\section*{Curvature jump from an absolute value in the velocity-saturation factor}

\textbf{Question.} An n-channel transistor in a silicon-on-insulator antenna switch conducts a radio-frequency current in both directions. (a) Show that its drain current is odd in the drain--source voltage when the gate bias is referred to the midpoint of source and drain. (b) Derive the current with a velocity-saturation factor that contains an absolute value, and find the jump of its second derivative at zero voltage. (c) Show that a square-root factor removes the jump. (d) Find the effect on the third harmonic and evaluate it for a model switch.

\subsection*{Premises and conventions}

The potentials of gate, source and drain are $V_G$, $V_S$ and $V_D$. The current $I$ is positive when it enters the drain and leaves the source. Define
\begin{equation}
V=V_D-V_S,\qquad V_M=\frac{V_S+V_D}{2},\qquad U=V_G-V_M-V_T ,
\end{equation}
with a constant threshold voltage $V_T$ and $U>0$. The premises are:
\begin{enumerate}
\item The transistor is symmetric under exchange of source and drain, its response is quasi-static, and $I$ depends on differences of the three potentials.
\item The channel has width $W$ and length $L$. At channel potential $v(x)$ the magnitude of the mobile charge per area is $q(v)=C(V_G-V_T-v)$, where $C$ is the gate capacitance per area.
\item Carriers drift with mobility $\mu$ and critical field $E_c$; diffusion is left out. With $v'=dv/dx$ and $x$ running from source to drain,
\begin{equation}
I=W q(v)\,\frac{\mu v'}{1+|v'|/E_c}.
\end{equation}
\item The gate is fed through a resistance so large that its radio-frequency current is set to zero. The gate--source and gate--drain capacitances are constant and equal.
\end{enumerate}

Premise 4 fixes $U$. For the radio-frequency parts of the potentials, zero gate charge variation means $(v_G-v_S)+(v_G-v_D)=0$, so $v_G=(v_S+v_D)/2$. The gate follows the midpoint, and $U$ stays constant while $V$ oscillates.

\subsection*{(a) Oddness}

Since $I$ depends on potential differences, it can be written as $I=F(V,U)$. Exchanging the source and drain potentials changes $V$ into $-V$ and leaves $V_M$, hence $U$, unchanged. By symmetry the same physical current then flows through the opposite terminal, so
\begin{equation}
F(-V,U)=-F(V,U).
\end{equation}
Two differentiations with respect to $V$ at fixed $U$ give $F''(-V)=-F''(V)$ for $V\neq0$. If the one-sided limits at zero are finite, then
\begin{equation}
F''(0^+)-F''(0^-)=2F''(0^+).
\end{equation}
Oddness therefore permits a curvature jump. The jump vanishes if and only if $F''(0^+)=0$.

\subsection*{(b) Current and jump with the absolute value}

Multiply the drift law by its denominator:
\begin{equation}
I\left(1+\frac{|v'|}{E_c}\right)=W\mu\,q(v)\,v'.
\end{equation}
For $q>0$ the sign of $v'$ is the sign of $I$ everywhere. Thus $v$ is monotonic and $\int_0^L|v'|\,dx=|V|$. The current is the same at every $x$, so integration along the channel gives
\begin{equation}
I\left(L+\frac{|V|}{E_c}\right)=W\mu C\int_{V_S}^{V_D}(V_G-V_T-v)\,dv=W\mu C\,UV .
\end{equation}
The last step uses $\int_{V_S}^{V_D}v\,dv=V_MV$. With
\begin{equation}
g=\frac{W}{L}\mu CU,\qquad V_0=E_cL,
\end{equation}
the result is
\begin{equation}
I_{\rm abs}(V)=\frac{gV}{1+|V|/V_0}.
\end{equation}

The range follows from the local equation. For $V>0$ it reads $v'(W\mu q-I/E_c)=I$, so a finite positive $v'$ requires $W\mu q>I/E_c$ along the channel. The charge is smallest at the drain, where $q=C(U-V/2)$. Inserting the current gives
\begin{equation}
U-\frac V2>\frac{UV}{V_0+V}
\quad\Longleftrightarrow\quad
V(V_0+V)<2UV_0 .
\end{equation}
By symmetry the condition for either sign is $|V|(V_0+|V|)<2UV_0$. It holds in a neighbourhood of $V=0$, which is where the jump is sought.

For $V>0$, differentiate $gV/(1+V/V_0)$:
\begin{equation}
I_{\rm abs}'=\frac{g}{(1+V/V_0)^2},\qquad
I_{\rm abs}''=-\frac{2g}{V_0}\frac{1}{(1+V/V_0)^3}.
\end{equation}
For $V<0$, oddness reverses the sign of the second derivative. Hence
\begin{equation}
I_{\rm abs}''(0^+)=-\frac{2g}{V_0},\qquad I_{\rm abs}''(0^-)=+\frac{2g}{V_0},
\end{equation}
\begin{equation}
\boxed{J=I_{\rm abs}''(0^+)-I_{\rm abs}''(0^-)=-\frac{4g}{V_0}}
\end{equation}
The jump has magnitude $4g/V_0$. The slope is continuous, since $I_{\rm abs}'$ tends to $g$ from both sides and $I_{\rm abs}/V\to g$.

\subsection*{(c) Removal of the jump}

Define a second compact model by replacing the denominator at the terminals:
\begin{equation}
I_{\rm sm}(V)=\frac{gV}{\sqrt{1+(V/V_0)^2}}.
\end{equation}
It is odd. The argument of the root is at least 1, so the root and its reciprocal have derivatives of every order for all real $V$. Explicitly,
\begin{equation}
I_{\rm sm}'=\frac{g}{[1+(V/V_0)^2]^{3/2}},\qquad
I_{\rm sm}''=-\frac{3gV}{V_0^2}\frac{1}{[1+(V/V_0)^2]^{5/2}} .
\end{equation}
Thus $I_{\rm sm}'(0)=g$, as before, while $I_{\rm sm}''(0^+)=I_{\rm sm}''(0^-)=0$. The jump is gone. The third derivative at the origin is finite, $I_{\rm sm}'''(0)=-3g/V_0^2$. As algebraic expressions, both models also share the limits $\pm gV_0$ for $V\to\pm\infty$.

\subsection*{(d) Third harmonic}

Let $V=A\cos\theta$ with $0<A<V_0$. The coefficient of $\cos3\theta$ in the current is
\begin{equation}
H=\frac1\pi\int_0^{2\pi}I(A\cos\theta)\cos3\theta\,d\theta
=\frac4\pi\int_0^{\pi/2}I(A\cos\theta)\cos3\theta\,d\theta .
\end{equation}
The second form holds because $I$ is odd: under $\theta\to\pi-\theta$ both factors change sign, and under $\theta\to-\theta$ neither does.

For the absolute-value model put $s=|V|/V_0$ and use the identity $1/(1+s)=1-s+s^2/(1+s)$:
\begin{equation}
I_{\rm abs}=gV-\frac{g}{V_0}V|V|+\frac{gV s^2}{1+s}.
\end{equation}
The linear term contributes nothing to $H$. The last term has magnitude at most $gA^3/V_0^2$, so its contribution is at most $2gA^3/V_0^2$. For the middle term, $\cos3\theta=4\cos^3\theta-3\cos\theta$ gives
\begin{equation}
4\int_0^{\pi/2}\cos^2\theta\cos3\theta\,d\theta
=4\left(4\cdot\frac{8}{15}-3\cdot\frac23\right)=\frac{8}{15}.
\end{equation}
Therefore
\begin{equation}
H_{\rm abs}=-\frac{8gA^2}{15\pi V_0}+O(A^3)=\frac{2J}{15\pi}A^2+O(A^3).
\end{equation}
The quadratic term is proportional to the curvature jump.

For the smooth model, $I_{\rm sm}=gV-gV^3/(2V_0^2)+O(V^5)$. Since $\cos^3\theta=(3\cos\theta+\cos3\theta)/4$,
\begin{equation}
H_{\rm sm}=-\frac{gA^3}{8V_0^2}+O(A^5).
\end{equation}
Removing the jump changes the leading amplitude dependence from $A^2$ to $A^3$.

\subsection*{Numerical illustration: a model antenna switch}

The switch transistor has width 1 mm, length 200 nm and midpoint overdrive $U=$ 2 V. The assumed model parameters are a mobility of 400 cm$^2$/(V s), a critical field of 25000 V/cm, and a gate insulator of relative permittivity 4 and thickness 5 nm. With $C$ equal to permittivity divided by thickness, the formulas give

\begin{itemize}
\item $V_0=$ 0.500 V,
\item $g=$ 2.83 A/V,
\item $J=$ −22.7 A/V$^2$ for the absolute-value model, and zero for the smooth model.
\end{itemize}

Numerical integration of the full expression for $H$ gives the following third-harmonic currents. Both amplitudes satisfy the range condition of part (b).

\begin{center}
\begin{tabular}{lll}
Amplitude $A$ & $H_{\rm abs}$ & $H_{\rm sm}$\\ \hline
10 mV & −0.0934 mA & −0.00142 mA\\
20 mV & −0.363 mA & −0.0113 mA
\end{tabular}
\end{center}

Doubling the amplitude multiplies the third harmonic by 3.89 in the absolute-value model and by 7.99 in the smooth model. The leading terms alone give factors of 4 and 8. At 10 mV the absolute-value model yields 66.0 times the third harmonic of the smooth model, although both have the same conductance $g$ at the origin.

Removing the curvature jump changes the leading amplitude dependence of the third harmonic from $A^2$ to $A^3$, and the plot shows this as two different slopes on logarithmic axes. It gives the magnitude of the full integral $H$ for both models against $A$, with $V_0=$ 0.500 V and $g=$ 2.83 A/V held fixed. The curve of the smooth model is steeper and lies below that of the absolute-value model, and the gap between them widens toward small amplitudes.

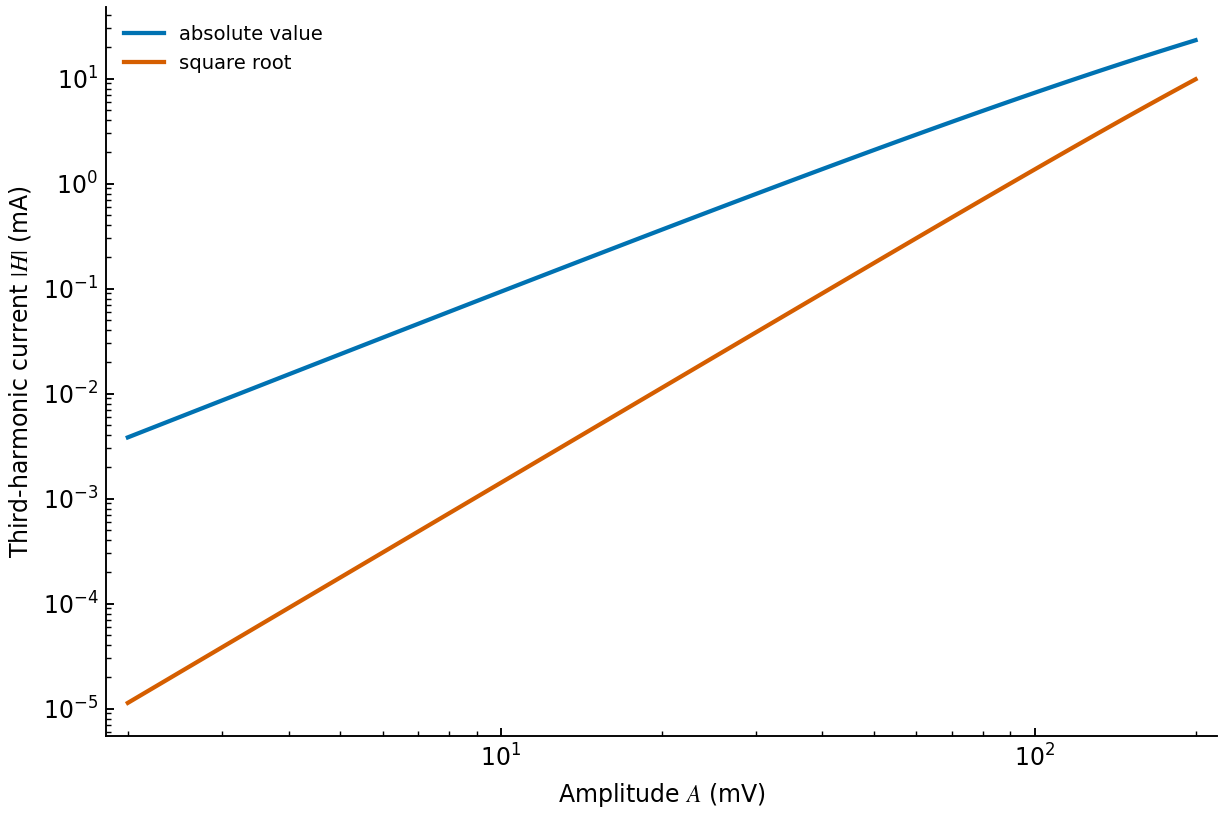

